# Spreading of an edge disturbance under a mask on viscous oxide

## Model and dimensions

A mask of thickness $h$ lies on an oxide layer of thickness $H$ over a rigid substrate. The oxide is an incompressible Newtonian liquid of constant viscosity $\eta$ that sticks to both solids. The model has no inertia, gravity, surface tension or oxide growth. The mask is linearly elastic and in plane strain, with a free upper face, Young's modulus $E$ and Poisson ratio $0\le\nu<1/2$. Its bending rigidity is $R=E'h^3/12$, where $E'=E/(1-\nu^2)$. The coordinate $x$ runs along the layer, the height $z$ and the lift $y(x,t)$ are positive upward, and pressure is measured from ambient.

The group $Rt/\eta$ is a volume. A spreading length built from $R$, $H$, $\eta$ and $t$ is therefore $H$ times a function of $Rt/(\eta H^3)$, and the mechanics must supply that function.

The **thin model** assumes $|y|\ll H$ and variations over lengths much greater than $h$ and $H$. The mask is then a plate that imposes the pressure $p=Ry_{xxxx}$. With no horizontal motion at either face, the oxide velocity is $p_x\,z(z-H)/(2\eta)$ and the flux is $q=-H^3p_x/(12\eta)$. Volume conservation, $y_t=-q_x$, gives

$$y_t=D\,y_{xxxxxx},\qquad D=\frac{RH^3}{12\eta}.$$

A ripple of wavenumber $k$ decays as $e^{-Dk^6t}$. Since $D$ has the dimension length⁶/time, the spreading length is

$$\ell=(Dt)^{1/6}=\sqrt{hH}\left(\frac{t}{36\,t_0}\right)^{1/6},\qquad t_0=\frac{4\eta}{E'}.$$

Doubling $\ell$ takes 64 times as long, or four times either thickness.

## A lifted edge

Let the mask cover $x>0$, and let its edge be raised by $y_0$ at $t=0$ and held there. The edge carries no moment, $y_{xx}=0$, and the oxide there is at ambient pressure, $y_{xxxx}=0$. Sine modes satisfy both conditions, and superposing them gives

$$y=y_0F(x/\ell),\qquad F(\xi)=1-\frac2\pi\int_0^\infty\frac{\sin\kappa\xi}{\kappa}\,e^{-\kappa^6}\,d\kappa .$$

The profile changes sign at $\xi=$ 2.15 and dips to $F=$ −0.141 at $\xi=$ 3.37, where the mask lies below its rest level. Differentiating under the integral gives the tangent length $w=y_0/|y_x(0,t)|$ and the holding force per unit edge length, $Q=Ry_{xxx}(0,t)$:

$$w=\frac{\pi\ell}{2\Gamma(7/6)},\qquad Q=\frac{Ry_0}{3\sqrt\pi\,\ell^3}.$$

Thus $w$ grows as $t^{1/6}$ while $Q$ relaxes as $t^{-1/2}$.

## Finite thicknesses

To find when both layers count as thin, take a small ripple on an unbounded mask, with arbitrary $a=kH$ and $b=kh$. The interface moves by $U\sin kx$ horizontally and $Y\cos kx$ vertically.

Stokes flow and plane elasticity both reduce to the biharmonic equation. Let $s$ be $k$ times the distance from the substrate, in the oxide, or from the free face, in the mask. Either boundary requires $f=f'=0$ at $s=0$, so in each layer the profile is

$$f=A(s\cosh s-\sinh s)+Bs\sinh s .$$

Eliminating the constants $A$ and $B$ gives

$$f''+f=2(g_-f'-g_0f),\qquad 3f'-f'''=2(g_+f-g_0f'),$$

$$g_\pm(s)=\frac{\sinh s\cosh s\pm s}{\sinh^2s-s^2},\qquad g_0(s)=\frac{s^2}{\sinh^2s-s^2}.$$

List amplitudes as (horizontal, vertical). In the oxide, the velocities $(-f',f)$ require the tractions $\eta k\,(-f''-f,\;3f'-f''')$. In the mask, the Airy stress function $k^{-2}f\cos kx$ corresponds to loads $(f',f)$ on the lower face. Hooke's law gives the displacements $(f''+f-2mf,\;3f'-f'''-2mf')/(E'k)$, with $m=(1-2\nu)/[2(1-\nu)]$. Matching the motion and balancing the tractions yields

$$\begin{pmatrix}U\\Y\end{pmatrix}=-t_0M\begin{pmatrix}\dot U\\\dot Y\end{pmatrix},$$

$$M=\begin{pmatrix}g_-(b)&-g_0(b)-m\\-g_0(b)-m&g_+(b)\end{pmatrix}\begin{pmatrix}g_-(a)&g_0(a)\\g_0(a)&g_+(a)\end{pmatrix}.$$

The slower relaxation time $\tau(k)$ is $t_0$ times the larger eigenvalue of $M$. Define the relaxed length $L(t)$ as the value of $1/k$ at which $\tau=t$.

For small $s$, $g_+\simeq(6/s^3)(1+s^2/5)$, $g_-\simeq2/s$ and $g_0\simeq3/s^2$. For large $s$, $g_\pm\to1$ and $g_0\to0$. When $a$ or $b$ is small, the larger eigenvalue is $T-\det M/T+\dots$, with the trace

$$T=g_+(a)g_+(b)+g_-(a)g_-(b)-2g_0(a)\,[g_0(b)+m].$$

When both are large, the eigenvalues are $1\pm m$. The four regimes follow:

| Regime | $\tau/t_0$ | Leading $L(t)$ |
|---|---|---|
| Both thin, $a,b\ll1$ | $\frac{36}{a^3b^3}\left(1+\frac{a^2+b^2}{5}-\frac{ab}{2}\right)$ | $\ell$ |
| Thick mask, $a\ll1\ll b$ | $\frac{6}{a^3}(1-ma)$ | $H(t/6t_0)^{1/3}$ |
| Deep oxide, $b\ll1\ll a$ | $\frac{6}{b^3}\left(1+\frac{9b^2}{20}\right)$ | $h(t/6t_0)^{1/3}$ |
| Both thick, $a,b\gg1$ | $1+m$ | no length selected |

The first row reproduces $\tau=1/(Dk^6)$. Its term $-ab/2$ comes from the off-diagonal entries, which couple lift to horizontal motion of the interface. Solving that row for $L$ gives

$$L\simeq\ell\left(1-\frac{\Lambda}{6\ell^2}\right),\qquad\Lambda=\frac{(2h-H)(h-2H)}{10}.$$

This correction lengthens $L$ for $1/2<h/H<2$ and shortens it outside that interval.

For $h\gg H$, the leading terms of the first two rows cross at $b^3=6$, that is, at

$$t_c=t_0\,(h/H)^3,\qquad L=h/6^{1/3}.$$

The cube-root law then holds for $t_0\ll t\ll t_c$ and the sixth-root law for $t\gg t_c$. For $H\gg h$, exchange the two thicknesses.

## Tension, width and lift

Each of the following extensions changes one premise of the thin model.

**Tension.** Let a horizontal edge force maintain a uniform tensile stress $\sigma$ in the mask. Then $p=Ry_{xxxx}-\sigma hy_{xx}$, and the decay rate becomes $D(k^6+k^4/\ell_\sigma^2)$, with $\ell_\sigma=\sqrt{R/(\sigma h)}$. The sine modes still fit the edge conditions, so

$$\frac1w=\frac{2}{\pi\ell}\int_0^\infty e^{-\kappa^6-\epsilon\kappa^4}d\kappa,\qquad\epsilon=\frac{\ell^2}{\ell_\sigma^2}.$$

Expanding in the weaker term of the exponent gives

$$w\simeq\frac{\pi\ell}{2\Gamma(7/6)}\left[1+\frac{\Gamma(5/6)}{\Gamma(1/6)}\,\epsilon\right]\qquad(\epsilon\ll1),$$

$$w\simeq\frac{\pi\ell\,\epsilon^{1/4}}{2\Gamma(5/4)}\left[1+\frac{\Gamma(7/4)}{\Gamma(1/4)}\,\epsilon^{-3/2}\right]\qquad(\epsilon\gg1).$$

Here $\ell\epsilon^{1/4}=[\sigma hH^3t/(12\eta)]^{1/4}$, so the exponent changes from $1/6$ to $1/4$ around $t_\sigma=\ell_\sigma^6/D$.

**Width.** For a stripe of width $W$ with both edges raised, a sine series replaces the integral:

$$\frac{y}{y_0}=1-\frac4\pi\sum_{n\ \mathrm{odd}}\frac{1}{n}\sin\frac{n\pi x}{W}\,e^{-n^6t/t_W},\qquad t_W=\frac{W^6}{\pi^6D}.$$

The crossover lies at $\ell=W/\pi$. Well before it the edges spread independently. After it the stripe approaches uniform lift with time constant $t_W$, and the first correction decays $3^6$ times faster.

**Lift.** For finite $y/H$ the flux contains the local thickness $H+y$:

$$y_t=D\left[(1+y/H)^3y_{xxxxx}\right]_x .$$

The leading correction, $3(D/H)(y\,y_{xxxxx})_x$, has relative order $y_0/H$, which places this crossover at $y_0\sim H$. The equation and the edge conditions are unchanged under $x\to cx$, $t\to c^6t$. At fixed $y_0$, finite lift therefore alters the similarity profile and keeps the exponent $1/6$.

## Numbers for a nitride mask on pad oxide

Take 200 nm of Si₃N₄ on 50 nm of pad oxide at 1100 °C. We represent them by a model with the assumed values $E=$ 300 GPa, $\nu=$ 0.25 and $\eta=$ 1.0 × 10¹² Pa s. Temperature enters through these values, and the results belong to the model.

They give $R=$ 2.13 × 10⁻¹⁰ N m, $D=$ 2.22 × 10⁹ nm⁶/s, $t_0=$ 12.5 s and $t_c=$ 800 s. The last column below solves $\tau=t$ with the full matrix $M$.

| $t$ (s) | $\ell$ (nm) | $\ell-\Lambda/(6\ell)$ (nm) | Cube-root law (nm) | Full $L$ (nm) |
|---|---|---|---|---|
| 60 | 71.5 | 63.3 | 46.4 | 44.0 |
| 600 | 105 | 99.4 | 100 | 90.9 |
| 3600 | 141 | 137 | 182 | 134 |
| 36000 | 208 | 205 | 391 | 204 |

Of the two power laws, the cube root is closer at the two times before $t_c$ and the sixth root at the two times after it. The length $\ell$ exceeds $L$ by 62% in the first row and by 2.0% in the last. In every row the leading correction has the right sign and recovers part of the difference.

Compared with either power law, the full $L(t)$ is shorter at every time plotted, for $h=$ 200 nm, $H=$ 50 nm and $t_0=$ 12.5 s. It runs just below the cube-root law at early times and bends over toward $\ell$ around $t_c=$ 800 s, where the two laws cross. The corrected length $\ell-\Lambda/(6\ell)$ joins the full curve sooner than $\ell$ does.

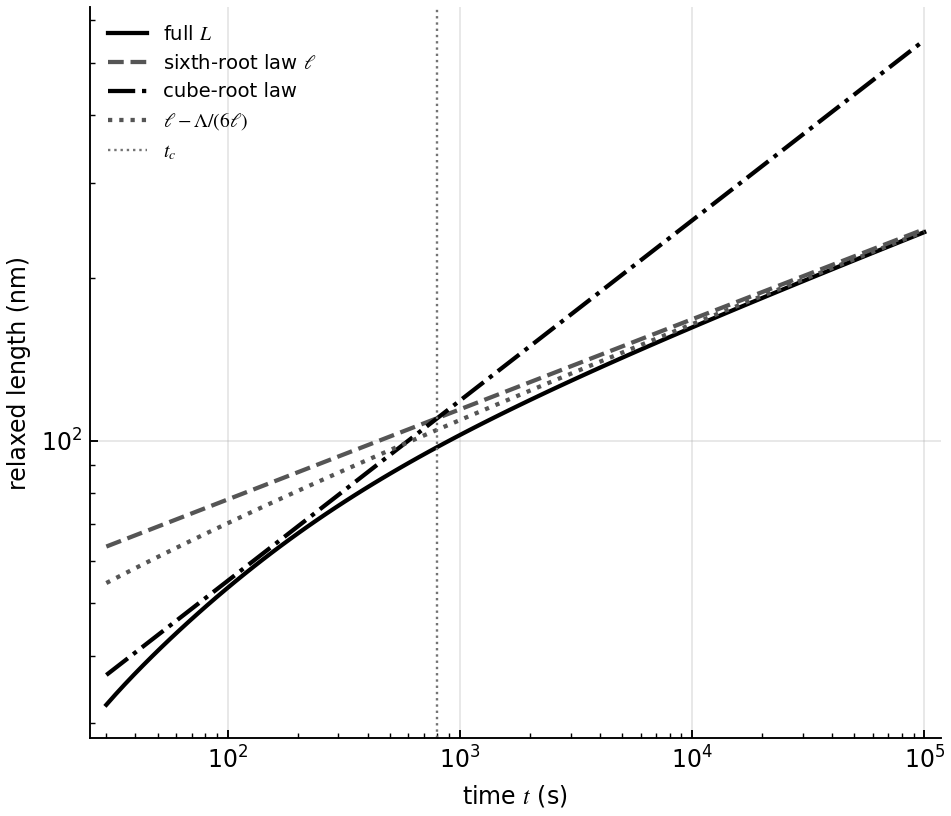

At 3600 s, with an assumed lift of 5 nm, the thin model gives $w=$ 239 nm and $Q=$ 70.9 N/m. The factor $(1+y/H)^3$, which that model sets to one, is 1.33 at the edge. A tenfold increase in the assumed viscosity divides $\ell$ by 1.47 and multiplies every crossover time by ten.

An assumed tension of 1 GPa gives $\ell_\sigma=$ 1030 nm and $t_\sigma=$ 5.46 × 10⁸ s, and it lengthens $w$ at 3600 s by 0.38%. An assumed stripe width of 1000 nm gives $t_W=$ 4.68 × 10⁵ s. Since $t_W<t_\sigma$, the width crossover of this stripe precedes the tension crossover.